# Yield-stress slump of a printed paste deposit

A paste deposit printed for a power module terminal keeps its height when its yield stress can carry its own weight. If it cannot, the lower part squashes outwards until it has become wide enough to carry the load. For a cylinder of printed height $H$, density $\rho$ and shear yield stress $Y$ that slides freely on its pad, the one-dimensional slump model gives the resting height

$$
H_f=\begin{cases}2sH\,[1-\ln(2s)], & s<\tfrac12,\\[2pt] H, & s\ge\tfrac12,\end{cases}\qquad s=\frac{Y}{\rho g H}.
$$

Two derivations follow. The first balances forces on the final shape. The second follows the energy of each layer of paste and uses no force balance.

## Model and conventions

The deposit starts as an upright cylinder of cross-section $A_0$. Both derivations share these premises:

- The paste has uniform density and keeps its volume.
- Horizontal layers stay horizontal. Each layer is compressed uniformly and widens uniformly, and sliding between neighbouring layers costs nothing.
- The pad pushes upwards on the paste but exerts no sideways drag.
- Surface tension is left out, and the motion is slow enough for inertia to be left out.
- The paste is rigid below yield. Above yield it flows, with a viscous resistance that vanishes as the flow rate goes to zero.
- Yield follows the Tresca criterion: flow requires the largest shear stress to exceed $Y$.

Here $Y$ is a yield stress in *shear*. The distinction matters, because a vertically loaded layer responds to a compressive stress. Let $\sigma$ be this compressive stress, measured relative to the ambient pressure, with no excess stress on the sides. The largest shear stress is half the difference between the extreme principal stresses, so it equals $\sigma/2$. The layer therefore yields when

$$
\sigma>2Y .
$$

One length recurs throughout:

$$
h_0=\frac{2Y}{\rho g}=2sH .
$$

It is the height of a straight column whose weight brings its base exactly to yield.

## Derivation 1: force balance on the final shape

**Step 1: find the part that never yields.** Consider a layer that lies at depth $Z$ below the top of the fresh print. The paste above it weighs $\rho g A_0Z$. This weight stays the same throughout the slump, because the same paste remains above the layer. The initial compressive stress is

$$
\sigma_{\text{initial}}=\frac{\rho gA_0Z}{A_0}=\rho gZ .
$$

Layers with $Z\le h_0$ do not exceed the yield condition. If $H\le h_0$, this covers the whole deposit, and $H_f=H$. Since $h_0=2sH$, the condition $H\le h_0$ is the same as $s\ge 1/2$.

Now take $H>h_0$. The top part, of thickness $h_0$, keeps its cross-section $A_0$ and rides down as a rigid cap. Every layer below it yields.

**Step 2: find the stress at rest.** A yielding layer widens while its load stays fixed, so its stress falls. The viscous resistance carries the excess of $\sigma$ over $2Y$, and the flow rate vanishes as this excess vanishes. Without inertia the layer does not overshoot. At rest, each layer that has yielded therefore satisfies

$$
\sigma=2Y .
$$

**Step 3: turn the stress condition into a shape.** Let $x$ be the depth below the top of the *final* deposit, $A(x)$ the final cross-section, and $N(x)$ the weight above depth $x$. For $x\ge h_0$,

$$
N(x)=2Y\,A(x),\qquad \frac{dN}{dx}=\rho g\,A(x).
$$

Differentiating the first relation and inserting the second gives

$$
\frac{dA}{dx}=\frac{\rho g}{2Y}A=\frac{A}{h_0}.
$$

At the bottom of the cap, $N(h_0)=\rho gA_0h_0=2YA_0$, hence $A(h_0)=A_0$. The solution is

$$
A(x)=A_0\exp\!\left(\frac{x-h_0}{h_0}\right),\qquad h_0\le x\le H_f .
$$

The deposit ends as a straight cap on a foot whose area grows exponentially with depth. Each added slice of foot increases the load, and the area grows just enough to keep the stress at $2Y$.

**Step 4: fix the height by conserving volume.** The original volume is $A_0H$. The cap holds $A_0h_0$, and the foot holds the rest:

$$
A_0H=A_0h_0+\int_{h_0}^{H_f}A_0\exp\!\left(\frac{x-h_0}{h_0}\right)dx .
$$

The integral equals $A_0h_0\left[e^{(H_f-h_0)/h_0}-1\right]$. The two terms $\pm A_0h_0$ cancel, which leaves

$$
H=h_0\,e^{(H_f-h_0)/h_0}.
$$

Taking the logarithm gives

$$
H_f=h_0\left[1+\ln\frac{H}{h_0}\right].
$$

With $h_0=2sH$, the ratio $H/h_0$ is $1/(2s)$, so

$$
H_f=2sH\,[1-\ln(2s)].
$$

## Derivation 2: energy of each layer

This derivation labels each layer by its depth $Z$ in the fresh print. The unknown is the ratio $\lambda(Z)$ of the layer's current thickness to its original thickness. A fresh layer has $\lambda=1$, and compression lowers $\lambda$. The task is to find where compression stops paying for itself.

**Step 1: write the gravitational energy.** A layer originally at depth $Z$ now stands on all the compressed layers beneath it. Its height above the pad is

$$
z(Z)=\int_Z^H\lambda(Z')\,dZ' .
$$

The gravitational energy is therefore

$$
E_g=\rho gA_0\int_0^H\!\int_Z^H\lambda(Z')\,dZ'\,dZ
=\rho gA_0\int_0^H Z\,\lambda(Z)\,dZ .
$$

The last form follows by exchanging the order of integration. For a fixed $Z'$, the variable $Z$ runs from 0 to $Z'$ and contributes the factor $Z'$. Physically, thinning a layer lowers all the paste above it, and the amount of that paste is proportional to the layer's original depth.

The ambient pressure adds nothing to this account. Its net work on a body of constant volume is zero.

**Step 2: write the plastic work.** Let a layer shorten at the logarithmic rate $\dot e=-\dot\lambda/\lambda>0$. Constant volume requires an extension rate $\dot e/2$ in each of the two horizontal directions. With principal stresses $\sigma_z,\sigma_r,\sigma_\theta$ counted positive in tension, the power per unit volume is

$$
p=-\dot e\,\sigma_z+\frac{\dot e}{2}(\sigma_r+\sigma_\theta)
=\frac{\dot e}{2}\big[(\sigma_r-\sigma_z)+(\sigma_\theta-\sigma_z)\big].
$$

The Tresca criterion limits each difference to $2Y$. Hence $p\le 2Y\dot e$, and equality holds when both differences equal $2Y$. The principle of maximum plastic work states that the plastic dissipation is the largest power compatible with the yield criterion. It follows that

$$
p_{\text{plastic}}=2Y\dot e .
$$

For compression that never reverses, the accumulated work per unit volume is

$$
w=\int_\lambda^1\frac{2Y}{\lambda'}\,d\lambda'=-2Y\ln\lambda .
$$

**Step 3: add the two accounts.** The sum of gravitational energy and plastic work is

$$
\Phi=A_0\int_0^H\varphi_Z(\lambda)\,dZ,\qquad
\varphi_Z(\lambda)=\rho gZ\lambda-2Y\ln\lambda .
$$

No term couples $\lambda$ at one depth to $\lambda$ at another. Each layer can therefore be treated separately. Without inertia, a layer is compressed as long as the compression lowers $\varphi_Z$, and viscous friction absorbs the energy that is set free.

**Step 4: find where each layer stops.** The slope and curvature are

$$
\frac{d\varphi_Z}{d\lambda}=\rho gZ-\frac{2Y}{\lambda},\qquad
\frac{d^2\varphi_Z}{d\lambda^2}=\frac{2Y}{\lambda^2}>0 .
$$

For $Z\le h_0$ the slope is negative throughout $0<\lambda<1$. Compression would raise $\varphi_Z$, so the layer keeps $\lambda=1$.

For $Z>h_0$ the slope at $\lambda=1$ is positive. Compression lowers $\varphi_Z$ until the slope reaches zero at $\lambda=2Y/(\rho gZ)$. The positive curvature makes this point the minimum. The result for both cases is

$$
\lambda(Z)=\begin{cases}1, & Z\le h_0,\\ h_0/Z, & Z>h_0.\end{cases}
$$

The layer does not spring back either. Stretching it would raise the paste above it and would also require new plastic work.

**Step 5: add the thicknesses.** For $H>h_0$,

$$
H_f=\int_0^H\lambda\,dZ=h_0+\int_{h_0}^H\frac{h_0}{Z}\,dZ
=h_0\left[1+\ln\frac H{h_0}\right]=2sH\,[1-\ln(2s)].
$$

For $H\le h_0$ every layer keeps $\lambda=1$, and $H_f=H$. Both branches agree with the first derivation.

### Why the total energies do not balance

It is tempting to set the total gravitational energy released equal to the total plastic work. That gives a wrong height. A layer with $Z>h_0$ releases $\rho g(Z-h_0)$ per unit of original volume, while its plastic work is $\rho gh_0\ln(Z/h_0)$. Since $t-1>\ln t$ for $t>1$, the release is larger. The two are equal for the *last increment* of compression, where the slope of $\varphi_Z$ vanishes. Viscous friction takes up the remainder of the total.

## Worked case: a 1 mm terminal deposit

Take a printed height of 1 mm, a printed diameter of 2 mm and $g=$ 9.81 m/s². The model paste has an assumed density of 4500 kg/m³ and an assumed shear yield stress of 10 Pa.

1. The initial stress at the base is $\rho gH=$ 44.1 Pa. The layer there yields above $2Y=$ 20 Pa, so the deposit slumps.
2. The dimensionless yield stress is $s=$ 0.227, which is below $1/2$.
3. The rigid cap has the thickness $h_0=$ 0.453 mm.
4. The resting height is $H_f=$ 0.812 mm. The top sinks by 0.188 mm.
5. The foot below the cap is 0.359 mm thick. It was 0.547 mm thick when printed.

The width of the foot follows from the load at the pad. The full weight $\rho gA_0H$ rests there on an area at stress $2Y$, so the base area is $A_0/(2s)$. A base that was printed with diameter $D_0$ ends with

$$
D_b=\frac{D_0}{\sqrt{2s}},
$$

which is 2.97 mm here. In this case, plastic work takes up a fraction 0.741 of the gravitational energy released, and viscous friction takes up the rest.

The next table varies the assumed yield stress and keeps the other inputs.

| $Y$ (Pa) | $s$ | $H_f$ (mm) | $D_b$ (mm) |
|---:|---:|---:|---:|
| 5 | 0.113 | 0.563 | 4.20 |
| 10 | 0.227 | 0.812 | 2.97 |
| 15 | 0.340 | 0.942 | 2.43 |
| 20 | 0.453 | 0.995 | 2.10 |
| 25 | 0.566 | 1 | 2 |

The last row lies above the threshold $Y_c=\rho gH/2=$ 22.1 Pa, so the second branch of the result applies and the print keeps its shape. The logarithmic formula must not be continued into that range. With $q=2s$, its slope is

$$
\frac{d}{dq}\big[q(1-\ln q)\big]=-\ln q ,
$$

which is negative for $q>1$. The formula would then predict a loss of height for a paste that does not yield.

Step 5 of the second derivation, which adds the layer thicknesses to the resting height, is plotted here against the yield stress, with the printed height fixed at 1 mm, the density at 4500 kg/m³ and $g$ at 9.81 m/s². The full result rises to the printed height at $Y_c$ and stays there. The logarithmic formula coincides with it up to $Y_c$ and turns down beyond.

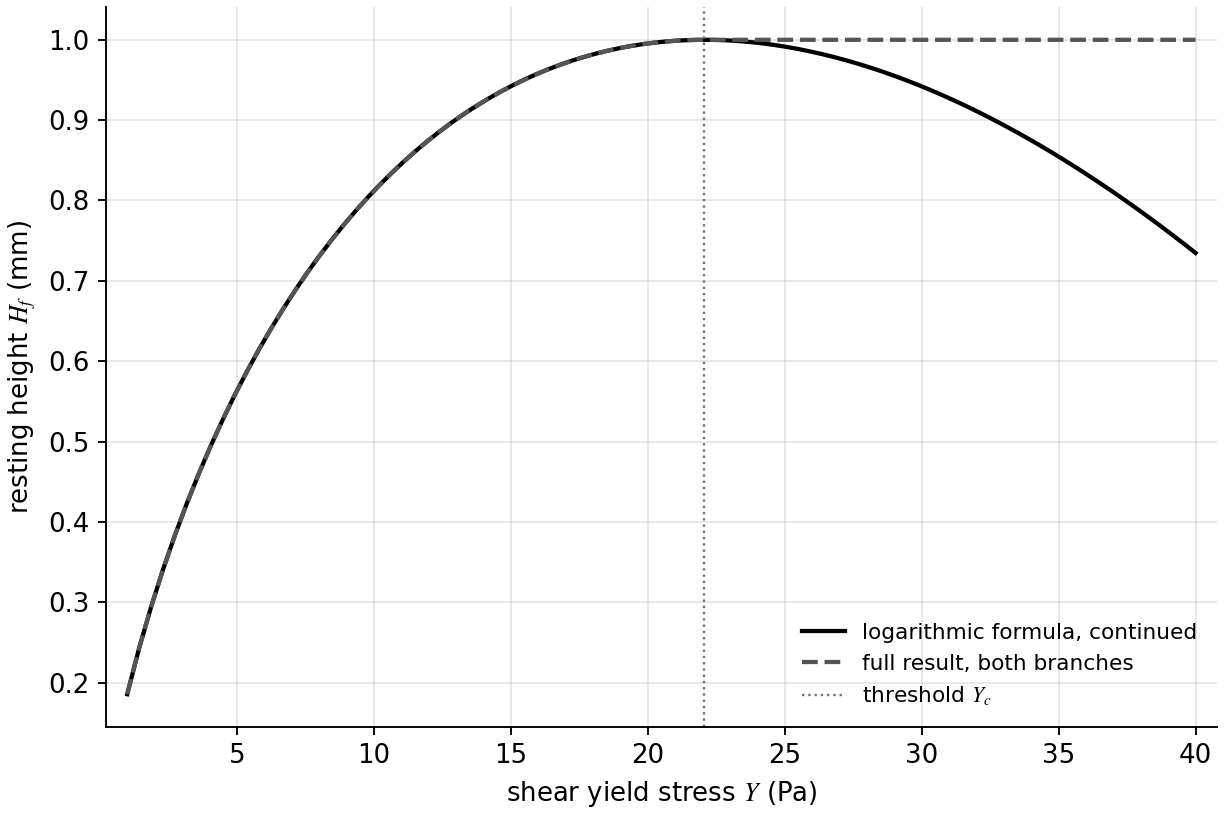

## Using the result for paste and print design

**Choosing a yield stress.** Suppose the height may fall by 5 % of the printed value. Solving $q(1-\ln q)=1-f$ for $0<q<1$, with $f$ the permitted fractional loss, gives $q=$ 0.701. The model paste then needs a yield stress of at least 15.5 Pa.

A short estimate is available near the threshold. Put $q=1-\delta$. Expanding the logarithm gives

$$
1-\frac{H_f}{H}=\frac{\delta^2}{2}+O(\delta^3).
$$

The height loss starts quadratically, because the yielding zone is thin and its layers are barely over the limit. The leading term gives $\delta\approx\sqrt{2f}$ and a required yield stress of 15.1 Pa for the same permitted loss.

**Printing thicker.** For $H>h_0$, differentiating the height at fixed $Y$ and $\rho$ gives

$$
\frac{dH_f}{dH}=\frac{h_0}{H}=2s<1 .
$$

Extra printed thickness is thus recovered in part, and the recovered share falls as the print gets thicker. The rest of the added volume goes into a wider foot.

## What each derivation assumes

Both derivations use the premises listed under the model and conventions. The printed diameter drops out of $H_f$ because the pad exerts no drag and each layer deforms uniformly. A pad that grips the paste lies outside these premises, whatever the diameter.

| Question | Force balance | Energy of layers |
|---|---|---|
| What is the unknown? | Final area $A(x)$ | Thickness ratio $\lambda(Z)$ |
| What is assumed about stress? | No excess stress on the sides; uniform vertical stress in each layer | Principle of maximum plastic work |
| What decides rest? | Stress has fallen to $2Y$ | Further compression no longer lowers $\varphi_Z$ |
| What is assumed about the path? | Yielded layers widen until they reach the limit without overshoot | Compression never reverses; friction absorbs the surplus |
| Where does constant volume enter? | In the integral that fixes $H_f$ | In the strain rates and the layer energies |

The yield criterion sets the factor 2 in both. If $Y$ is instead the shear yield stress of a von Mises material, uniaxial compression yields at $\sigma^2/3=Y^2$, hence at $\sigma=\sqrt3\,Y$. The force balance then holds with $h_0=\sqrt3\,Y/(\rho g)$, and the threshold moves to $s=1/\sqrt3$. A stated yield stress therefore needs its criterion beside it.

## Exercises

**1. A thicker print.** The model paste of the worked case is printed 1.2 mm high instead of 1 mm. How much resting height is gained?

*Solution.* Both prints exceed $h_0$. Subtracting the two heights leaves $h_0\ln(H_2/H_1)$, which is 0.0826 mm. The printed height rose by 0.200 mm.

**2. Two neighbouring terminals.** Two deposits of the worked case have a centre spacing of 2.5 mm. Do their feet touch, and which yield stress keeps them apart?

*Solution.* The free base diameter of 2.97 mm exceeds the spacing, so the feet touch. Separation requires $D_0/\sqrt{2s}<p$ for spacing $p$, or

$$
Y>\frac{\rho gH}{2}\left(\frac{D_0}{p}\right)^2 .
$$

For the model paste the bound is 14.1 Pa. It is below $Y_c$: a deposit may slump and still stay clear of its neighbour.